# Paralinear oxidation of silicon: limits and scaling

## Model and closed form

Premises: planar oxide of thickness $x$ on Si; quasi-steady transport of oxidant and a first-order interface reaction (linear-parabolic law); oxide removed from the outer surface at a rate $k_v$ independent of $x$; constant coefficients. Then

$$\frac{dx}{dt}=\frac{B}{2x+A}-k_v .$$

Setting the rate to zero gives

$$x_\infty=L-\frac A2,\qquad L=\frac{B}{2k_v}.$$

A film of positive limiting thickness requires $B/A>k_v$. Separating variables,

$$k_v\,dt=\frac{x+A/2}{x_\infty-x}\,dx=\left(\frac{L}{x_\infty-x}-1\right)dx,$$

so from $x(0)=0$

$$k_v t=L\ln\frac{x_\infty}{x_\infty-x}-x .$$

Let $\alpha$ be the thickness of Si consumed per thickness of oxide formed, and let Si be lost through oxidation only. Gross growth is $dx/dt+k_v$, so the Si surface recedes by $\alpha(x+k_vt)$. At late times this is $\alpha(x_\infty+k_vt)$: a steady rate $\alpha k_v$ with an offset $\alpha x_\infty$.

## Dimensional analysis

Five quantities $(x,t,A,B,k_v)$ and two dimensions leave three groups:

$$X=\frac xL,\quad T=\frac t\tau,\quad \varepsilon=\frac{Ak_v}{B},\qquad \tau=\frac{L}{k_v}=\frac{B}{2k_v^2}.$$

With $s=1-\varepsilon=x_\infty/L$,

$$\frac{dX}{dT}=\frac1{X+\varepsilon}-1,\qquad T=-\ln\left(1-\frac Xs\right)-X .$$

For $0<\varepsilon<1$ the inverse, on the principal branch of the Lambert function, is

$$X=s+W\!\left(-s\,e^{-(T+s)}\right).$$

## Time

**Short.** Differentiating the rate law once at $x=0$ gives

$$x=v_0t\left(1-\frac{Bt}{A^2}+\dots\right),\qquad v_0=\frac BA-k_v .$$

**Long.** Put $\delta=1-x/x_\infty$ and $y=e^{-(T+s)}$. The closed form reads $\delta=y\,e^{s\delta}$, hence

$$\delta=y+s\,y^2+\dots$$

The approach is exponential with time constant $\tau$.

**Crossovers.** For small $\varepsilon$ there are two:

- Linear to parabolic: $(B/A)t=\sqrt{Bt}$ at $t_1=A^2/B$.
- Parabolic to limited: $\sqrt{Bt}=L$ at $t_2=B/(4k_v^2)=\tau/2$.

Their ratio is $t_2/t_1=1/(4\varepsilon^2)$, so the order $t_1<t_2$ requires $\varepsilon<1/2$. At $\varepsilon=1/2$ the limiting thickness is $A/2$. For larger $\varepsilon$, the initial line $v_0t$ meets $x_\infty$ at $t=\varepsilon\tau$.

## Volatilisation rate $k_v$

**Small $k_v$, fixed $t$.** Let $x_0$ solve $x_0^2+Ax_0=Bt$. Expanding $dt/dx$ to first order in $k_v$,

$$t=\frac{x^2+Ax}{B}+\frac{k_v}{6B^2}\left[(2x+A)^3-A^3\right]+\dots$$

Multiplying the delay by the growth rate $B/(2x_0+A)$ gives the thickness deficit:

$$x=x_0-k_vt\left[\frac23+\frac{A^2}{3(2x_0+A)(x_0+A)}\right]+\dots$$

The bracket falls from 1 in the linear regime to $2/3$ in the parabolic one. A thick film loses less than $k_vt$ because thinning speeds up its growth.

**$k_v$ just below $B/A$.** Here $s\to0$, and $\delta=e^{-T-s(1-\delta)}$ gives

$$\frac{x}{x_\infty}=1-e^{-T}+s\,e^{-T}(1-e^{-T})+\dots$$

The limiting thickness vanishes, but $\tau$ tends to the finite value $A^2/(2B)$.

**$k_v>B/A$.** Now $x_\infty<0$. An initial film $x_i$ disappears after

$$t_b=\frac1{k_v}\left[x_i+L\ln\left(1+\frac{x_i}{|x_\infty|}\right)\right].$$

For large $k_v$ this becomes $t_b=x_i/k_v+(B/2k_v^2)\ln(1+2x_i/A)+\dots$ Afterwards oxide is removed as it forms, and Si recedes at the rate $\alpha B/A$. Both steady regimes are contained in

$$R_{\rm Si}=\alpha\min(k_v,\,B/A).$$

## Linear-law length $A$

**Small $A$.** With $w=x+A/2$ the equation becomes $dw/dt=B/(2w)-k_v$, with $w(0)=A/2$. This start is equivalent to a time shift of order $A^2/B$. At fixed $t>0$,

$$x=x_{A=0}(t)-\frac A2+O(A^2).$$

**Large $A$.** The limiting thickness falls linearly and reaches zero at $A=B/k_v$. The near-threshold form above applies just below this value; beyond it no film persists.

## Parabolic constant $B$

**Small $B$.** The threshold is $B_c=Ak_v$, and above it $x_\infty=(B-B_c)/(2k_v)$.

**Large $B$, fixed $t$.** Expand $x_0=\sqrt{Bt+A^2/4}-A/2$ and use the parabolic deficit:

$$x=\sqrt{Bt}-\frac A2-\frac23k_vt+O(B^{-1/2}).$$

**Large $B$, $t\to\infty$ first.** Then $x_\infty=B/(2k_v)-A/2$. The two limits do not commute, since $\tau\propto B$.

## Water pressure $p$ in H₂

Further premises:

- Water dissolves in the oxide as molecules by Henry's law: $B\propto p$, $A$ fixed.
- Oxide is lost by SiO₂ + H₂ ⇌ SiO + H₂O, at equilibrium at the surface.
- SiO leaves through a fixed mass-transfer coefficient into SiO-free gas.
- The H₂ pressure is fixed, and $p$ is uniform up to the surface.

Then $k_v\propto1/p$ and $\varepsilon=(p_c/p)^2$, where $p_c$ is the threshold pressure:

$$x_\infty=\frac A2\left[\left(\frac p{p_c}\right)^2-1\right].$$

With $q=p/p_c-1$ this is $A(q+q^2/2)$: linear just above threshold, quadratic far above it. Si recession rises as $p$ below $p_c$ and falls as $1/p$ above it. Its maximum, at $p_c$, is $\alpha\sqrt{k_vB/A}$.

## Numbers: H₂ with trace H₂O at 1150 °C

The water pressure is 200 Pa. Assumed model parameters at this temperature and pressure: $A=$ 80 nm, $B=$ 0.32 nm²/s, $k_v=$ 8 × 10⁻⁴ nm/s, $\alpha=$ 0.44. The results below belong to this model.

- Linear rate constant: $B/A=$ 0.00400 nm/s, above $k_v$; $\varepsilon=$ 0.200. A film persists.
- Limiting thickness: $x_\infty=$ 160 nm.
- Times: $t_1=$ 5.56 h, $t_2=$ 34.7 h, $\tau=$ 69.4 h.
- Steady Si recession: 1.27 nm/h.

| Time | $t$ (h) | Regime formula | Its $x$ (nm) | Closed-form $x$ (nm) |
|---|---|---|---|---|
| $t_1/10$ | 0.556 | short time, two terms | 5.76 | 5.85 |
| $t_1$ | 5.56 | first order in $k_v$ | 37.3 | 37.6 |
| $t_2$ | 34.7 | first order in $k_v$ | 95.2 | 102 |
| $3\tau$ | 208 | long time, through $y^2$ | 156 | 156 |

The first-order formula follows the closed form at early times and later bends down, while the long-time formula starts too high and merges with the closed form on the way to $x_\infty$; at $t_2$ the two lie on either side of it. The curves show the oxide thickness against time for fixed $A=$ 80 nm, $B=$ 0.32 nm²/s and $k_v=$ 8 × 10⁻⁴ nm/s.

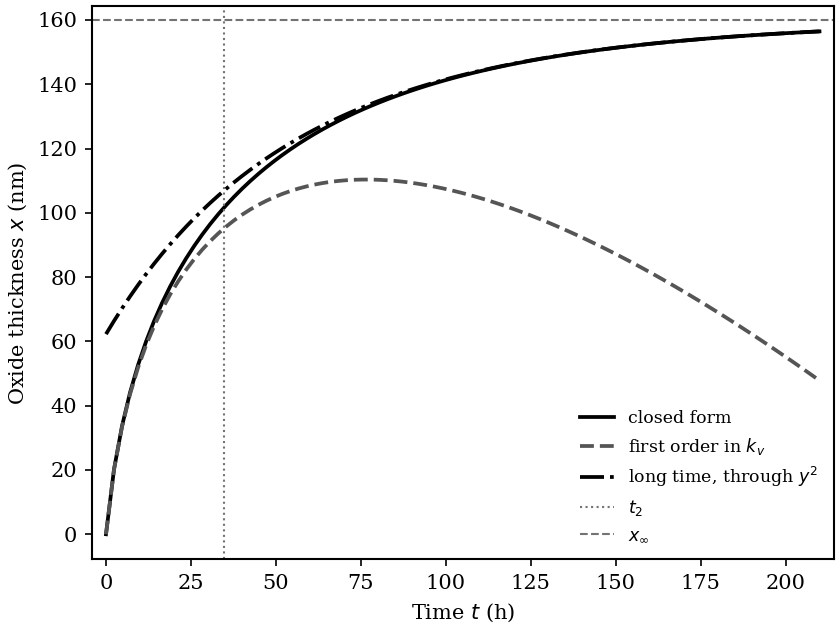

The threshold water pressure is $p_c=$ 89.4 Pa. Halving $p$ leaves a limiting thickness of 10.0 nm; doubling it gives 760 nm. At $p_c$ the Si recession peaks at 2.83 nm/h.